HALF-CELL ERROR IN A REACTIVE-WALL BOUNDARY CONDITION

Model and conventions

A wafer lies in the plane y = 0. A reactant diffuses to it across a gas gap 0 ≤ y ≤ H. The number density of the reactant is c(y). The top of the gap is held at c(H) = c_H > 0, and the surface value is c_s = c(0).

Premises:
(P1) Steady state, with no dependence on the lateral coordinates.
(P2) Continuum gas at uniform temperature and pressure, with a constant diffusion coefficient D.
(P3) No imposed flow and a dilute reactant: transport is by diffusion.
(P4) No reaction in the gas.
(P5) The wall consumes the reactant irreversibly at the rate k c_s per unit area. The constant k > 0 has the unit of a velocity.

Fluxes count positive toward the wafer, so Fick's law reads flux = +D dc/dy. A resistance is a concentration drop divided by the flux it drives; its unit is s/m. J denotes the continuum flux. A star marks results of the cell-centre closure defined in Problem 3. Relative errors refer to the continuum value unless stated otherwise.

Problem 1. The true resistance

Find the profile c(y), the flux J and the surface value c_s.

Solution. The gas contains no source or sink, so J is the same at every height. Integrating Fick's law from the wafer gives c(y) = c_s + Jy/D. The wall law gives c_s = J/k. Together:

c(y) = J (1/k + y/D).   (1)

Set y = H and solve for the flux:

J = c_H/S,   S = 1/k + H/D.   (2)

The wall resistance 1/k and the gap resistance H/D add in series. Their ratio, gap over wall, is the Damköhler number Da = kH/D. Since kS = 1 + Da,

c_s = c_H/(1 + Da).   (3)

For Da → 0 the surface value tends to c_H and the flux to k c_H: reaction control. For Da → ∞ the surface value tends to zero and the flux to D c_H/H: diffusion control.

Problem 2. The gas side of a finite-volume grid

Divide the gap into N cells of heights d₁, …, d_N, numbered from the wafer, with sum H. Write d = d₁. The unknown c_i belongs to the centre y_i of cell i, so y₁ = d/2. Take the flux through the face between cells i and i + 1 as

D (c_(i+1) − c_i)/(y_(i+1) − y_i),

and the flux through the top face as D (c_H − c_N)/(H − y_N). Relate c₁ to the discrete wall flux Φ without using any wall law.

Solution. The balance of each cell says that what enters from above leaves below. Every face therefore carries the same flux Φ, and

c_(i+1) − c_i = Φ (y_(i+1) − y_i)/D,
c_H − c_N = Φ (H − y_N)/D.

Add the first i − 1 of these relations. The intermediate values cancel:

c_i = c₁ + Φ (y_i − y₁)/D.   (4)

Add all of them, including the one for the top face:

c_H − c₁ = Φ (H/D − r),   r = d/(2D).   (5)

The heights d₂, …, d_N have dropped out. The grid supplies the resistance from the top of the gap down to the first centre. The remaining part r, the resistance of the half cell between that centre and the wafer, has to come from the wall closure.

Problem 3. The cell-centre closure

Use the first cell-centre concentration as the surface value, so that Φ = k c₁. Find the flux J* and its relative error ε. Fix the sign of ε and bound it.

Solution. Insert c₁ = J*/k in (5):

c_H = J* (1/k + H/D − r) = J* (S − r).

Hence

J* = c_H/(S − r).   (6)

The closure removes the resistance r = d/(2D) from the series. Divide (6) by (2) to get J*/J = S/(S − r), and subtract one:

ε = (J* − J)/J = r/(S − r) = [d/(2D)]/[S − d/(2D)].   (7)

This is the half-cell error. It holds under (P1)–(P5), with the face fluxes of Problem 2, for any set of cell heights.

Sign and bound: d ≤ H gives 0 < r ≤ H/(2D) < S/2, and so 0 < ε < 1. The flux is overestimated. Referred to the computed flux instead of the true one, the same error is (J* − J)/J* = r/S.

Because S − r = 1/k + (H − d/2)/D, equation (6) is the continuum flux for a wafer moved up to the first cell centre. Each cell still balances, and the flux entering at the top equals the flux consumed at the wall. A check of the mass balance therefore does not reveal the error.

Problem 4. Local mismatch and flux error

Define the half-cell Damköhler number b = kr = kd/(2D). Show that the true concentration at the first centre exceeds c_s by the fraction b. Is the flux too large by the same fraction?

Solution. Put y = d/2 in (1):

c(d/2) = (J/k)(1 + kr) = c_s (1 + b).   (8)

If the first cell kept this value, the closure would give the flux J(1 + b). But c₁ is an unknown of the discrete problem and responds to the closure. Its value is

c₁* = J*/k = c_s (1 + ε).

Multiply the numerator and denominator of (7) by k:

ε = b/(1 + Da − b).   (9)

Here Da − b = k(H − d/2)/D is positive, so ε < b. The three concentrations are ordered as

c_s < c₁* < c(d/2).

The excess consumption draws the first cell below the true profile, which cancels part of the mismatch. For k → ∞ at a fixed grid, b grows without bound while ε stays below one. The flux error is given by (9) and not by b.

Problem 5. Restoring the half cell

Construct a closure that keeps c_s distinct from c₁. Find its flux and cell values. Write out the equations for a uniform grid with either closure.

Solution. The flux across the half cell must equal the rate of the wall reaction:

Φ = (c₁ − c_s)/r = k c_s.

Solve for the surface value and substitute it back:

c_s = c₁/(1 + b),
Φ = k_eff c₁,   k_eff = k/(1 + b).   (10)

Equivalently, 1/k_eff = 1/k + r. Insert c₁ = Φ/k_eff in (5):

c_H = Φ (1/k + r + H/D − r) = Φ S.

Thus Φ = J on every grid, including a single cell. Equation (4) then gives c_i = J(1/k + y_i/D), which is the profile (1) at the cell centres. The reason is that the difference quotients of Problem 2 reproduce the slope of a linear profile. Within this model the whole error (7) comes from the wall closure.

For a uniform grid with N ≥ 2, write u_i = c_i/c_H. Write the closure as Φ = κ c₁ and set w = κd/D. The cell balances become

(1 + w) u₁ − u₂ = 0,
−u_(i−1) + 2u_i − u_(i+1) = 0   for 1 < i < N,   (11)
−u_(N−1) + 3u_N = 2.

The last row contains the half-cell distance to the top boundary. The cell-centre closure has κ = k and w = 2b. The restored closure has κ = k_eff and w = 2b/(1 + b). The repair changes one diagonal entry of the matrix.

Problem 6. Size of the error and choice of grid

Keep the cell-centre closure. (a) Express ε through Da and N for a uniform grid and find its limits. (b) Find the largest first cell that keeps ε at or below a tolerance τ, with 0 < τ < 1. (c) Count the cells needed on a uniform grid and on a geometric grid.

Solution. (a) Introduce the length L = DS = H + D/k. Multiplying the numerator and denominator of (7) by 2D gives

ε = d/(2L − d).   (12)

On a uniform grid d = H/N, and L = H(1 + 1/Da), so

ε = Da/[2N(1 + Da) − Da].   (13)

The reciprocal is 1/ε = 2N − 1 + 2N/Da. It falls as Da rises, so ε rises with Da. The limits are

ε ≈ Da/(2N) for Da → 0,
ε → 1/(2N − 1) for Da → ∞.

The second limit bounds the error from above for every finite k.

(b) By (12), ε rises with d. The condition ε ≤ τ reads d(1 + τ) ≤ 2Lτ, or

d ≤ d_max = 2Lτ/(1 + τ).   (14)

(c) A uniform grid needs N ≥ H/d_max. On a geometric grid d_i = d q^(i−1) with q > 1, and summing the heights gives

d = H(q − 1)/(q^N − 1).

Condition (14) becomes

N ≥ ln[1 + (q − 1)H/d_max]/ln q.   (15)

As τ → 0 the uniform count grows as 1/τ and the geometric count as ln(1/τ).

Problem 7. What a refinement study shows

(a) Refine the cells above the first while keeping d fixed. (b) Halve d twice and find the observed order of convergence ν. (c) Recover J from two grids.

Solution. (a) Equation (6) contains d and no other cell height. The computed flux does not change, and its error stays at ε. Agreement between two grids with the same first cell is no evidence that the flux is right.

(b) Put z = r/S = d/(2L), so that z < 1/2. Then

J*(d) = J/(1 − z) = J (1 + z + z² + …).

Halving d halves z. The successive differences are

J*(d) − J*(d/2) = J (z/2)/[(1 − z)(1 − z/2)],
J*(d/2) − J*(d/4) = J (z/4)/[(1 − z/2)(1 − z/4)].

Define ν as the base-2 logarithm of the first difference divided by the second:

ν = 1 + log₂[(1 − z/4)/(1 − z)].   (16)

The order tends to 1 from above as d → 0. The cell-centre closure makes the flux first-order accurate in d.

(c) Richardson extrapolation for a first-order error cancels the term linear in z:

2J*(d/2) − J*(d) = J {1 − z²/[(1 − z)(2 − z)]}.   (17)

The result is too low by a term of second order. The reciprocal flux, 1/J* = (S − r)/c_H, is linear in d. Extrapolating the reciprocal therefore leaves no remainder:

1/J = 2/J*(d/2) − 1/J*(d).   (18)

Problem 8. Consequences for uniformity

Treat each site on the wafer as a separate column obeying (P1)–(P5), with no lateral diffusion between columns. All columns share H, D and c_H. Let the local wafer temperature T act through k alone, with k ∝ exp[−E/(k_B T)], where E > 0 is an activation energy and k_B is Boltzmann's constant.

(a) Compare the true and computed sensitivities of the flux to T. (b) Two sites have the same k, but site C has a coarser first cell than site F, so Δr = r_C − r_F > 0. Find the computed non-uniformity. (c) The temperature of site F is adjusted until the computed fluxes agree. Find the true non-uniformity that results.

Solution. (a) Both S and S − r have the derivative −1/k with respect to ln k. From (2) and (6),

∂ ln J/∂ ln k = 1/(kS) = 1/(1 + Da),
∂ ln J*/∂ ln k = 1/[k(S − r)] = (1 + ε)/(1 + Da).

Multiply by d ln k/dT = E/(k_B T²):

∂ ln J/∂T = E/[k_B T² (1 + Da)],
∂ ln J*/∂T = (1 + ε) ∂ ln J/∂T.   (19)

The relative temperature sensitivity is overestimated by the same fraction ε as the flux.

(b) The true fluxes are equal. The computed ones differ by

J*_C/J*_F − 1 = (S − r_F)/(S − r_C) − 1 = Δr/(S − r_C).   (20)

A first-cell height that varies across the wafer thus appears as a variation of the deposition rate.

(c) The computed fluxes agree when 1/k_F − r_F = 1/k − r_C, that is, when 1/k_F = 1/k − Δr. This requires kΔr < 1. The Arrhenius law then gives

1/T_F = 1/T + (k_B/E) ln(1 − kΔr),   (21)

provided the right side is positive. Site F is made hotter, and its true resistance falls to S − Δr. The true fluxes now differ by

J_F/J_C − 1 = Δr/(S − Δr).   (22)

Optimising the computed uniformity has made a uniform deposit non-uniform.

Problem 9. Calibration and scale-up

The rate constant in the cell-centre scheme is fitted so that the scheme returns the true flux J. Find the fitted value k_fit. Then use it for a second case with the same true k but with gap H′, diffusion coefficient D′ and first-cell height d′. Find the error of that prediction.

Solution. The fit requires 1/k_fit + H/D − r = S. Hence

1/k_fit = 1/k + r,   k_fit = k/(1 + b).   (23)

The fitted constant equals k_eff of the calibration grid. It is smaller than k and depends on d and D.

For the second case write S′ = 1/k + H′/D′ and r′ = d′/(2D′). The scheme uses the resistance

1/k_fit + H′/D′ − r′ = S′ + r − r′.

The true resistance is S′, so the relative error of the predicted flux is

ε′ = (r′ − r)/(S′ − r′ + r).   (24)

The denominator is positive because r′ < S′. Three cases follow.

Same d/D as in the calibration: r′ = r, and the prediction is correct for any gap.

Gap and all cells enlarged by a factor λ > 1 at the same D: r′ = λr, and the flux is overestimated, with ε′ = (λ − 1)r/[S′ − (λ − 1)r].

Same reactor, grid refined after the fit: r′ → 0, and ε′ → −r/(S + r). The converged calculation then underestimates the flux, since the half-cell resistance is counted both in k_fit and in the gas.

Problem 10. Silane in hydrogen: the dilute premise

Take the wall reaction SiH₄ → Si(s) + 2H₂. It releases two gas molecules for each one consumed and so drives a net flow away from the wafer. Keep this flow, and bound the change it makes to the flux (2). The gas is a binary mixture of total number density n, with silane mole fraction x = c/n.

Solution. Let J_m be the silane flux toward the wafer in the mixture. The hydrogen flux is −2J_m, and the total flux is −J_m. Fick's law for a binary mixture adds to the diffusive flux the share x of the total flux:

J_m = nD dx/dy − x J_m,   so   J_m (1 + x) = nD dx/dy.

Separate the variables and integrate across the gap, from x_s at the wafer to x_H at the top:

J_m H = nD ln[(1 + x_H)/(1 + x_s)],   x_s = J_m/(kn).   (25)

This equation fixes J_m. For a bound, integrate the same differential equation without separating, and let ⟨x⟩ be the mean of x over the gap:

c_H − c_s = J_m (H/D)(1 + ⟨x⟩).

With c_s = J_m/k this gives c_H = J_m [S + ⟨x⟩H/D]. The mole fraction rises with y, so 0 < ⟨x⟩ < x_H. Also H/D < S. Therefore

J/(1 + x_H) < J_m < J.   (26)

The net flow lowers the flux by a fraction smaller than x_H.

Problem 11. Silane diffusion to a hot wafer

Silane in hydrogen diffuses across a gap H = 20 mm. Wafer and gas are at T = 1100 K, and the pressure is p = 10 kPa. The silane mole fraction at the top is x_H = 0.001. Treat the gas as ideal and adopt (P1)–(P5). The assumed model parameters are D = 50 cm²/s, k = 1 m/s and an atom density of the film n_Si = 5 × 10²² cm⁻³. All results below belong to this model.

(a) Find the true growth rate G = J/n_Si. (b) Find the error of the cell-centre closure on uniform grids. (c) Restore the half cell. (d) Choose grids for a tolerance τ = 1 %. (e) Extrapolate from the two coarsest grids of (b).

Solution. (a) The ideal-gas law gives c_H = x_H p/(k_B T) = 6.58 × 10²⁰ m⁻³. The resistances are

1/k = 1 s/m,   H/D = 4 s/m,   S = 5 s/m.

Thus Da = 4, and the gap is the larger resistance. Equation (2) gives J = 1.32 × 10²⁰ m⁻² s⁻¹. Each silane molecule consumed adds one atom to the film, so G = 2.634 nm/s. Solving (25) shows that the net flow would lower this rate by 0.048 %, within the bound (26).

(b) Use d = H/N, r = d/(2D), equation (7) and G* = J*/n_Si:

N = 5:   d = 4 mm,   r = 0.400 s/m,   G* = 2.863 nm/s,   ε = 8.70 %
N = 10:   d = 2 mm,   r = 0.200 s/m,   G* = 2.744 nm/s,   ε = 4.17 %
N = 20:   d = 1 mm,   r = 0.100 s/m,   G* = 2.688 nm/s,   ε = 2.04 %
N = 40:   d = 0.500 mm,   r = 0.0500 s/m,   G* = 2.660 nm/s,   ε = 1.01 %

Each of these errors exceeds the effect of the net flow. On the coarsest grid the local mismatch is b = 40 %, against a flux error of 8.70 %. The three concentrations of Problem 4, as fractions of c_H, are 0.200 at the surface, 0.217 in the computed first cell and 0.280 on the true profile at the first centre.

How large can the flux error become on a given grid as the wall reaction gets faster? The plot shows ε from (13) against Da for the four uniform grids, together with the local mismatch b = Da/(2N) for N = 5; the vertical line marks the silane model at Da = 4. Under reaction control ε follows b, but under diffusion control b keeps growing while ε levels off toward 1/(2N − 1), which is 11.1 % on the coarsest grid.

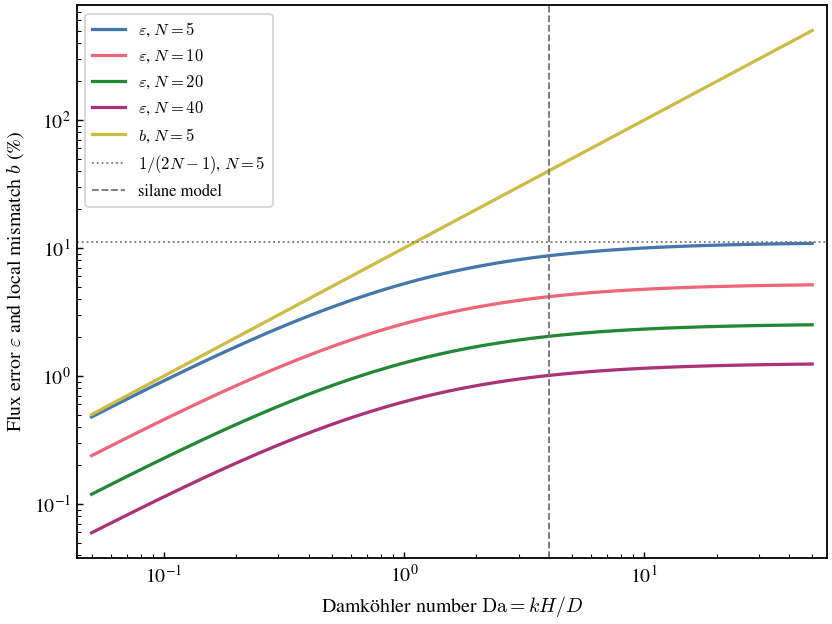

(c) On the coarsest grid, (10) gives k_eff = 0.714 m/s. Solving the system (11) with κ = k gives a growth rate of 2.863 nm/s. Solving it with κ = k_eff gives 2.634 nm/s, the continuum value of (a).

(d) Here L = 25 mm, and (14) gives d_max = 0.495 mm. A uniform grid needs N ≥ 40.4, that is, 41 cells. A geometric grid with q = 1.2 needs N ≥ 12.1 by (15), that is, 13 cells. Its first cell is 0.412 mm high and its error is 0.832 %.

(e) The three coarsest grids give the observed order ν = 1.09, in agreement with (16). Extrapolating the rates of the two coarsest grids by (17) gives 2.624 nm/s, which is low by 0.362 %. Extrapolating their reciprocals by (18) gives 2.634 nm/s, the continuum value.

Problem 12. The silane model: temperature, uniformity and scale-up

Keep the model of Problem 11 and the uniform grid with N = 5. Assume an activation energy E = 1.5 eV for k.

(a) Change the temperature of wafer and gas together at fixed pressure, assuming D ∝ T^(3/2). Follow the error. (b) Return to 1100 K and apply Problem 8, with first cells of 4 mm at site C and 2 mm at site F. (c) Fit k on the grid with N = 5, then enlarge the gap by a factor λ = 2 at the same N.

Solution. (a) At a temperature T₁ the Damköhler number is

Da(T₁) = Da(T) (T/T₁)^(3/2) exp[(E/k_B)(1/T − 1/T₁)].

Insert it in (13):

900 K:   Da = 0.161,   ε = 1.40 %
1000 K:   Da = 0.948,   ε = 5.12 %
1100 K:   Da = 4,   ε = 8.70 %
1200 K:   Da = 13.1,   ε = 10.2 %

Over this range the error rises with temperature and stays below the diffusion-controlled limit 1/(2N − 1) = 11.1 %. A grid that meets a tolerance at the lowest temperature need not meet it at the highest.

(b) By (19), the true sensitivity of the growth rate to the local wafer temperature is 0.288 % per kelvin. The cell-centre closure gives 0.313 % per kelvin at site C.

The two sites differ by Δr = 0.200 s/m. At equal temperatures, (20) makes the computed film grow faster at C than at F by 4.35 %, although the true rates are equal. By (21), the computed rates agree once site F is heated by 15.7 K. By (22), the true rate at F then exceeds that at C by 4.17 %.

(c) Equation (23) gives k_fit = 0.714 m/s, which is 28.6 % below the k of the model. Refining the grid in the original gap with this constant leads to a rate that is low by 7.41 %.

In the enlarged gap H′ = 40 mm, S′ = 9 s/m and r′ = 0.800 s/m. The true growth rate is 1.46 nm/s. The calibrated cell-centre scheme predicts 1.53 nm/s, too high by ε′ = 4.65 %, as given by (24). The restored closure (10), with k = 1 m/s and k_eff evaluated for each grid, returns the true silane flux in both gaps.